# Ohmic instability of a growing electrode and its Wagner-length cutoff

A metal surface that grows by electrodeposition advances at a speed proportional to the local current density. A ripple on it therefore grows if its crests draw more current than its troughs, and decays if they draw less. Three things fix this difference in the model below: the ohmic drop in the electrolyte, the energy of the curved surface and the overpotential of the reaction. We take them in turn. At each **Predict**, write down your answer before reading on.

## Premises and conventions

The metal fills the region $z<h(x,t)$ and the electrolyte lies above it. The coordinates move upward with the mean surface, so $h$ has zero mean. The current density $i$ across the surface and the overpotential $\eta$ both count as **positive for deposition**. The curvature $\kappa$ is **positive on a crest**. $F$ is the Faraday constant, $R$ the gas constant and $T$ the temperature.

- **P1. Thick, uniform electrolyte.** The electrolyte is electrically neutral and has the same composition everywhere, right up to the surface. Its conductivity $\sigma$ is constant. It extends to $z\to\infty$, where it carries an imposed current density $i_0>0$ toward the electrode.
- **P2. Equipotential metal.** The potential of the metal is uniform and is taken as zero.
- **P3. One reaction.** The reaction $\mathrm{M}^{n+}+n\,e^-\to\mathrm{M}$ carries all the current that reaches the surface, and none goes into charging the interface. The deposit has molar volume $V_m$. Atoms do not move along the surface.
- **P4. Isotropic interface.** The interfacial energy $\gamma>0$ is a constant. The chemical potential of the metal varies along the surface through the curvature alone.
- **P5. Local rate law.** Overpotential and current density are related by one differentiable function $\eta(i)$, the same at every point, with $d\eta/di\ge 0$. Curvature enters this law through the equilibrium potential from which $\eta$ is measured, and in no other way.
- **P6. Small ripple.** A ripple of amplitude $a$ and wavenumber $k>0$ is treated to first order in $a$. This requires $ka\ll1$ and a change of current small enough for $\eta(i)$ to be replaced by its tangent at $i_0$.

## Step 1. The field and the motion of the surface

Let $\phi(x,z)$ be the potential in the electrolyte. By P1 there are no concentration gradients, so the current density obeys Ohm's law, $\mathbf j=-\sigma\nabla\phi$. Neutrality requires $\nabla\cdot\mathbf j=0$, and with constant $\sigma$ this gives

$$\frac{\partial^2\phi}{\partial x^2}+\frac{\partial^2\phi}{\partial z^2}=0,\qquad \sigma\frac{\partial\phi}{\partial z}\to i_0\quad\text{as } z\to\infty. \tag{1}$$

The sign of the far condition says that the potential rises with height, so that the current flows down toward the metal.

Write partial derivatives as subscripts. The unit normal pointing into the electrolyte has components $(-h_x,\,1)/\sqrt{1+h_x^2}$. The deposition current is the component of $\mathbf j$ opposite to this normal:

$$i=\sigma\,\frac{\phi_z-h_x\phi_x}{\sqrt{1+h_x^2}}\qquad\text{at } z=h. \tag{2}$$

**Predict.** How fast does the surface advance where the current density is $i$?

**Answer.** By Faraday's law and P3, a charge $nF$ deposits one mole, which has volume $V_m$. The volume deposited per unit charge is thus

$$\Omega=\frac{V_m}{nF},$$

and the surface advances along its normal at the speed $\Omega i$. A flat surface advances at $v_0=\Omega i_0$. A tilted element that moves a given distance along its normal rises by $\sqrt{1+h_x^2}$ times that distance at fixed $x$. Subtracting the speed of the coordinates gives

$$h_t=\Omega\, i\,\sqrt{1+h_x^2}-v_0. \tag{3}$$

## Step 2. The equilibrium potential of a curved surface

With our sign convention the curvature is

$$\kappa=-\frac{h_{xx}}{(1+h_x^2)^{3/2}}. \tag{4}$$

**Predict.** Does it cost more or less free energy to add an atom to a crest than to a flat surface?

**Answer.** It costs more. An arc of radius $1/\kappa$ that moves outward by a small distance $\delta\ell$ lengthens by the fraction $\kappa\,\delta\ell$. A patch of area $A$ therefore gains the area $\kappa A\,\delta\ell$. The move takes $\delta N$ moles of metal, where $V_m\,\delta N=A\,\delta\ell$, so the interfacial energy rises by $\gamma\kappa V_m\,\delta N$. Dividing by $\delta N$ gives the Gibbs–Thomson relation for the molar chemical potential of the metal:

$$\mu_{\mathrm M}=\mu_{\mathrm M}^{\text{flat}}+\gamma V_m\kappa .$$

Let $E$ be the potential of the metal minus that of the adjacent electrolyte, and let $\mu_{\text{ion}}$ and $\mu_e$ be the chemical potentials of the ions and electrons. The reaction is in equilibrium when the electrochemical potentials of its two sides are equal, that is, when

$$nFE_{\text{eq}}=\mu_{\text{ion}}+n\mu_e-\mu_{\mathrm M}.$$

The first two terms on the right are the same all along the surface, by P1 and P2. If $E_0$ denotes the equilibrium potential of the flat surface, then

$$E_{\text{eq}}=E_0-U\kappa,\qquad U=\frac{\gamma V_m}{nF}=\gamma\,\Omega. \tag{5}$$

The constant $U$ has the dimension of a voltage times a length.

The overpotential for deposition is $\eta=E_{\text{eq}}-E$. Since the metal is at zero potential, $E=-\phi(x,h)$. The rate law P5 then becomes the boundary condition

$$\eta(i)=\phi(x,h)+E_0-U\kappa. \tag{6}$$

Equations (1) to (6) determine the motion. For a given shape, (1), (2), (4) and (6) fix the potential and the current, and (3) then moves the surface.

## Step 3. The flat electrode

For $h=0$ the curvature vanishes and $i=i_0$ everywhere. With $\eta_0=\eta(i_0)$, the solution of (1) and (6) is

$$\phi_0(z)=\eta_0-E_0+\frac{i_0}{\sigma}\,z. \tag{7}$$

Equation (3) gives $h_t=0$, so the flat surface stays flat and moves with the coordinates.

**Predict.** Raise a small crest of height $a$ into this potential, and leave the potential unchanged for the moment. What happens to the overpotential at the top of the crest?

**Answer.** Two terms of (6) change, in opposite directions. The crest reaches electrolyte whose potential is higher by $i_0a/\sigma$, which raises the overpotential. Its curvature lowers the overpotential by $U\kappa$. The first change is independent of the width of the crest, while the second increases as the crest narrows. To turn these changes into a current we need the response of the potential.

## Step 4. The field of a ripple

Take the surface and the potential in the form

$$h=a(t)\cos kx,\qquad \phi=\phi_0(z)+\phi_1(x,z),$$

where $\phi_1$ is of first order in $a$. The wavelength is $\lambda=2\pi/k$. The linearised equations have coefficients independent of $x$, so the Fourier components of a small profile evolve separately and it suffices to follow one. By isotropy, the direction of the ripple in the plane of the electrode does not matter.

**Predict.** How far into the electrolyte does the disturbance $\phi_1$ reach?

**Answer.** It reaches a distance of order $1/k$. Put $\phi_1=f(z)\cos kx$ into (1). Then $f''=k^2f$, with solutions $e^{kz}$ and $e^{-kz}$. The far condition excludes the first, which leaves

$$\phi_1=B\,e^{-kz}\cos kx. \tag{8}$$

The coefficient $B$ is still to be found. Equation (1) contains no time derivative, so $B$ follows the amplitude $a(t)$ without delay.

Now write the current density at the surface as $i=i_0+\delta i\,\cos kx$. In (2), the product $h_x\phi_x$ is of second order, and the square root differs from 1 in second order. The gradient of $\phi_0$ is the same at $z=h$ as at $z=0$. The gradient of $\phi_1$ is already of first order and may be evaluated at $z=0$. What remains is

$$\delta i=-\sigma kB. \tag{9}$$

Extra current at a crest thus goes with a lowered potential above it: the extra current causes an extra ohmic drop.

## Step 5. The boundary condition to first order

**Predict.** List the first-order terms on the right of (6). There are three.

**Answer.** The potential at the displaced surface supplies two:

$$\phi(x,h)=\phi_0(0)+\left(\frac{i_0}{\sigma}\,a+B\right)\cos kx .$$

The curvature supplies the third, since (4) gives $\kappa=k^2a\cos kx$ to first order.

On the left of (6), P6 lets us write

$$\eta(i)=\eta_0+\left.\frac{d\eta}{di}\right|_{i_0}\delta i\,\cos kx .$$

The slope $d\eta/di$ is a resistance times an area. Multiplied by the conductivity it gives a length, the **Wagner length**

$$W=\sigma\left.\frac{d\eta}{di}\right|_{i_0}. \tag{10}$$

A layer of electrolyte of thickness $W$ has the area resistance $W/\sigma$, equal to the differential area resistance of the reaction.

The terms of order zero in (6) cancel by (7). Equating the coefficients of $\cos kx$ gives

$$\frac{W}{\sigma}\,\delta i=\frac{i_0}{\sigma}\,a+B-Uk^2a. \tag{11}$$

## Step 6. The growth rate

**Predict.** Equations (9) and (11) are two linear equations for $B$ and $\delta i$. Eliminate $B$. Which resistance limits the extra current?

**Answer.** From (9), $B=-\delta i/(\sigma k)$. Inserting this in (11) and collecting the terms in $\delta i$ gives

$$\left(\frac{1}{\sigma k}+\frac{W}{\sigma}\right)\delta i=\left(\frac{i_0}{\sigma}-Uk^2\right)a. \tag{12}$$

On the right stands the change of overpotential found in Step 3. On the left stands the sum of two area resistances: that of an electrolyte layer of thickness $1/k$, and that of the reaction. Multiplying by $\sigma k$ and solving,

$$\delta i=\frac{k\,(i_0-\sigma Uk^2)}{1+Wk}\,a,\qquad B=-\frac{i_0/\sigma-Uk^2}{1+Wk}\,a .$$

To first order, the equation of motion (3) reads $da/dt=\Omega\,\delta i$. Because $\delta i$ is proportional to $a$, the amplitude changes exponentially, $a(t)=a(0)\,e^{st}$, with the rate

$$\boxed{\,s(k)=\frac{V_m}{nF}\,\frac{k\,\left(i_0-\sigma Uk^2\right)}{1+Wk}\,} \tag{13}$$

This result holds under P1 to P6. The rate is real, so a ripple grows or decays in place.

## Step 7. Which ripples grow?

**Predict.** Can a slow reaction, meaning a large $W$, turn a growing ripple into a decaying one?

**Answer.** It cannot. By P5 the Wagner length is not negative, so the denominator of (13) is positive. The sign of $s$ is that of $i_0-\sigma Uk^2$, which does not contain $W$. It changes at

$$k_c=\sqrt{\frac{i_0}{\sigma U}},\qquad \lambda_c=\frac{2\pi}{k_c}=2\pi\sqrt{\frac{\sigma U}{i_0}}. \tag{14}$$

Ripples shorter than $\lambda_c$ decay, and ripples longer than $\lambda_c$ grow. At $\lambda_c$ the ohmic gain of a crest equals its capillary loss, so no extra current flows and the resistance in (12) has nothing to act on. Since $\lambda_c$ is finite for every $i_0>0$, a flat electrode of unlimited width is unstable at every deposition current. This is the **ohmic instability**.

## Step 8. What the Wagner length cuts off

With $v_0=\Omega i_0$ and (14), the growth rate takes the form

$$s=v_0\,\frac{k}{1+Wk}\left(1-\frac{k^2}{k_c^2}\right). \tag{15}$$

**Predict.** Suppose that $Wk_c\gg1$. How does $s$ depend on $k$ as $k$ increases from zero to beyond $k_c$?

**Answer.** There are three ranges.

1. For $k\ll1/W$, the denominator and the last factor are both close to 1, and $s\approx v_0k$. The resistance of the electrolyte dominates in (12). It falls as $1/k$, so shorter ripples grow faster.
2. For $1/W\ll k\ll k_c$, the denominator is close to $Wk$, and $s\approx v_0/W$. The resistance of the reaction dominates. It is independent of $k$, so the rate has a plateau.
3. For $k\gg k_c$, the capillary term dominates the numerator, and $s\approx-\Omega\sigma Uk^2/W$. The ripple decays at a rate proportional to $k^2$.

The Wagner length thus cuts off the rise of the growth rate at $k\approx1/W$, while capillarity cuts off the band of growing ripples at $k_c$.

The plateau is also an upper bound. The last factor in (15) is less than 1, so for any $W>0$ and any $k$,

$$s<\frac{v_0k}{1+Wk}<\frac{v_0}{W}. \tag{16}$$

A deposit of mean thickness $H$ takes the time $H/v_0$ to grow. During that time the amplitude is multiplied by

$$G=\exp\left(\frac{sH}{v_0}\right)<\exp\left(\frac{H}{W}\right). \tag{17}$$

No small ripple can grow by a factor $e$ before the deposit is one Wagner length thick.

## Step 9. The fastest ripple

Introduce the pure numbers $q=k/k_c$ and $w=Wk_c$. Equation (15) becomes

$$s=v_0k_c\,g(q),\qquad g(q)=\frac{q\,(1-q^2)}{1+wq}.$$

**Predict.** For large $w$, does the maximum lie near $k=1/W$, near $k=k_c$, or far from both?

**Answer.** The quotient rule gives

$$g'(q)=\frac{(1-3q^2)(1+wq)-wq\,(1-q^2)}{(1+wq)^2}=\frac{1-3q^2-2wq^3}{(1+wq)^2}.$$

The numerator equals 1 at $q=0$, falls steadily and is negative at $q=1$. There is therefore a single maximum, at the root $q_m$ of

$$3q_m^2+2w\,q_m^3=1. \tag{18}$$

To find its height, use (18) to write $wq_m=(1-3q_m^2)/(2q_m^2)$. Then $1+wq_m=(1-q_m^2)/(2q_m^2)$, and the factor $1-q_m^2$ cancels from $g$, leaving $g(q_m)=2q_m^3$. Hence

$$s_{\max}=2v_0k_c\,q_m^3=\frac{v_0}{W}\left(1-3q_m^2\right), \tag{19}$$

where the second form uses (18) again and needs $W>0$. The fastest ripple has the wavelength $\lambda_m=\lambda_c/q_m$.

For $W=0$, equation (18) gives $q_m=1/\sqrt3$, so that

$$\lambda_m=\sqrt3\,\lambda_c,\qquad s_{\max}=\frac{2}{3\sqrt3}\,v_0k_c. \tag{20}$$

For large $w$, equation (18) shows that $q_m<(2w)^{-1/3}$. The term $3q_m^2$ then tends to zero, and $2wq_m^3$ tends to 1. In this limit

$$\lambda_m\approx2\pi\left(\frac{2\sigma UW}{i_0}\right)^{1/3},\qquad s_{\max}\approx\frac{v_0}{W}. \tag{21}$$

The maximum lies far from both ends of the plateau: its wavenumber is smaller than $k_c$ by the factor $(2w)^{1/3}$, and larger than $1/W$ by the factor $w/(2w)^{1/3}$.

## Step 10. How thick is thick?

Replace the unlimited electrolyte of P1 by a layer whose upper boundary is an equipotential plane at a fixed height $L$ above the mean surface. Keep the mean current density at $i_0$.

**Predict.** Which of the equations (9) and (11) changes, and does $\lambda_c$ move?

**Answer.** The disturbance must now vanish at $z=L$, so (8) is replaced by

$$\phi_1=B\,\frac{\sinh k(L-z)}{\sinh kL}\,\cos kx .$$

Its value at $z=0$ is the same as before, so (11) is unchanged. Its gradient there is different, and (9) becomes $\delta i=-\sigma KB$ with $K=k\coth kL$. Repeating Step 6 gives

$$s_L=\Omega\,\frac{K\,(i_0-\sigma Uk^2)}{1+WK}. \tag{22}$$

The sign still changes at $\lambda_c$. Since $K>k$, the ratio $s_L/s=(K/k)(1+Wk)/(1+WK)$ lies between 1 and $K/k$. The relative change of the rate is therefore at most

$$\coth kL-1=\frac{2}{e^{2kL}-1}. \tag{23}$$

The electrolyte is thick for a given ripple when $kL\gg1$.

## Step 11. The Tafel law

To evaluate $W$ we need a rate law. Take the cathodic Tafel law, with exchange current density $i_{\text{ex}}$ and with the transfer coefficient $\alpha$ defined by

$$\eta=b\,\ln\frac{i}{i_{\text{ex}}},\qquad b=\frac{RT}{\alpha F}.$$

**Predict.** What does doubling the current do to the Wagner length and to the bound on the growth rate?

**Answer.** The slope is $d\eta/di=b/i$, in which $i_{\text{ex}}$ does not appear. Equations (10) and (16) give

$$W=\frac{\sigma b}{i_0},\qquad \frac{v_0}{W}=\frac{\Omega\,i_0^2}{\sigma b}. \tag{24}$$

Doubling the current halves $W$ and multiplies the bound on the rate by 4. A given thickness is reached in half the time, so the exponent $H/W$ in (17) doubles. By (14), the neutral wavelength $\lambda_c$ shrinks by the factor $\sqrt2$.

## Numerical illustration: nickel from a Watts bath

A nickel contact layer of thickness $H$ = 10 µm is plated on a wafer from a Watts bath at $i_0$ = 40 mA/cm² and $T$ = 330 K, with $n$ = 2. We represent bath and deposit by a model that obeys P1 to P6 and the Tafel law. Its four parameters are assumed round values, so the results belong to this model.

| Assumed parameter | Value |
|---|---|
| Conductivity $\sigma$ | 5 S/m |
| Molar volume $V_m$ | 6.6 cm³/mol |
| Interfacial energy $\gamma$ | 1 J/m² |
| Transfer coefficient $\alpha$ | 0.5 |

The volume deposited per unit charge is $\Omega$ = 3.42 × 10⁻¹¹ m³/C. The surface advances at $v_0$ = 13.7 nm/s, and the layer takes 731 s to grow.

The capillary constant (5) is $U$ = 3.42 × 10⁻¹¹ V·m. Equation (14) then gives the neutral wavelength $\lambda_c$ = 4.11 µm.

The Tafel slope is $b$ = 56.9 mV, and (24) gives the Wagner length $W$ = 711 µm. Hence $w=Wk_c$ = 1090, which is large enough for the three ranges of Step 8 to be distinct. The bound on the growth rate is $v_0/W$ = 1.92 × 10⁻⁵ s⁻¹.

**Predict.** Compare $H$ with $W$. Can any ripple double its amplitude while this layer grows?

**Answer.** None can. The ratio $H/W$ is 0.0141, so by (17) every amplification factor is below 1.0142.

The root of (18) is $q_m$ = 0.0767. The fastest ripple thus has the wavelength $\lambda_m$ = 53.5 µm, and the limiting form (21) gives 53.2 µm. By (19) its rate is $s_{\max}$ = 1.89 × 10⁻⁵ s⁻¹. Equations (13) and (17) give the following values for this ripple and four others.

| $\lambda$ | $Wk$ | $s$ (s⁻¹) | $sW/v_0$ | $G$ |
|---|---|---|---|---|
| 1 µm | 4470 | −3.05 × 10⁻⁴ | −15.9 | 0.7999 |
| 10 µm | 447 | 1.60 × 10⁻⁵ | 0.829 | 1.0117 |
| 53.5 µm | 83.4 | 1.89 × 10⁻⁵ | 0.982 | 1.0139 |
| 1 mm | 4.47 | 1.57 × 10⁻⁵ | 0.817 | 1.0116 |
| 10 mm | 0.447 | 5.94 × 10⁻⁶ | 0.309 | 1.0044 |

The first ripple is shorter than $\lambda_c$ and decays. The next three lie on the plateau, where the rate stays above four fifths of $v_0/W$ over two decades of wavelength. The last has $Wk<1$, so the resistance of the electrolyte is the larger term in (12).

The growth rate (13) with $W$ = 711 µm is compared below with the rate for $W=0$, for the same nickel bath at $i_0$ = 40 mA/cm² and for wavelengths above $\lambda_c$. The two curves merge for long ripples, but at wavelengths below $2\pi W$ = 4.47 mm the resistance of the reaction holds the rate on a plateau just under $v_0/W$, while the rate for $W=0$ goes on rising to a much higher peak. Both fall to zero at the same neutral wavelength, $\lambda_c$ = 4.11 µm, at the left edge of the plot.

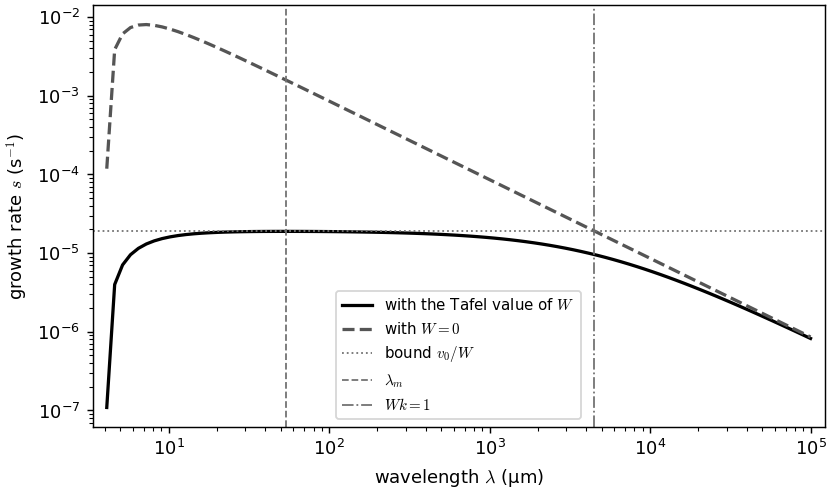

The premises on size can be checked with these numbers. For the shortest ripple, an initial amplitude of 5 nm gives $ka$ = 0.031 and $|\delta i|/i_0=|s|a/v_0$ = 1.1 × 10⁻⁴, both small as P6 requires. For the longest ripple, an electrolyte depth of 20 mm changes the rate by a fraction of at most 2.4 × 10⁻¹¹, according to (23).

Finally, the fastest ripple grows by a factor $e$ over a deposit thickness $v_0/s_{\max}$ = 724 µm. With the same parameters but $W=0$, equation (20) would give 1.70 µm. In this model the resistance of the reaction leaves the neutral wavelength at 4.11 µm and slows the fastest growth by a factor of 426.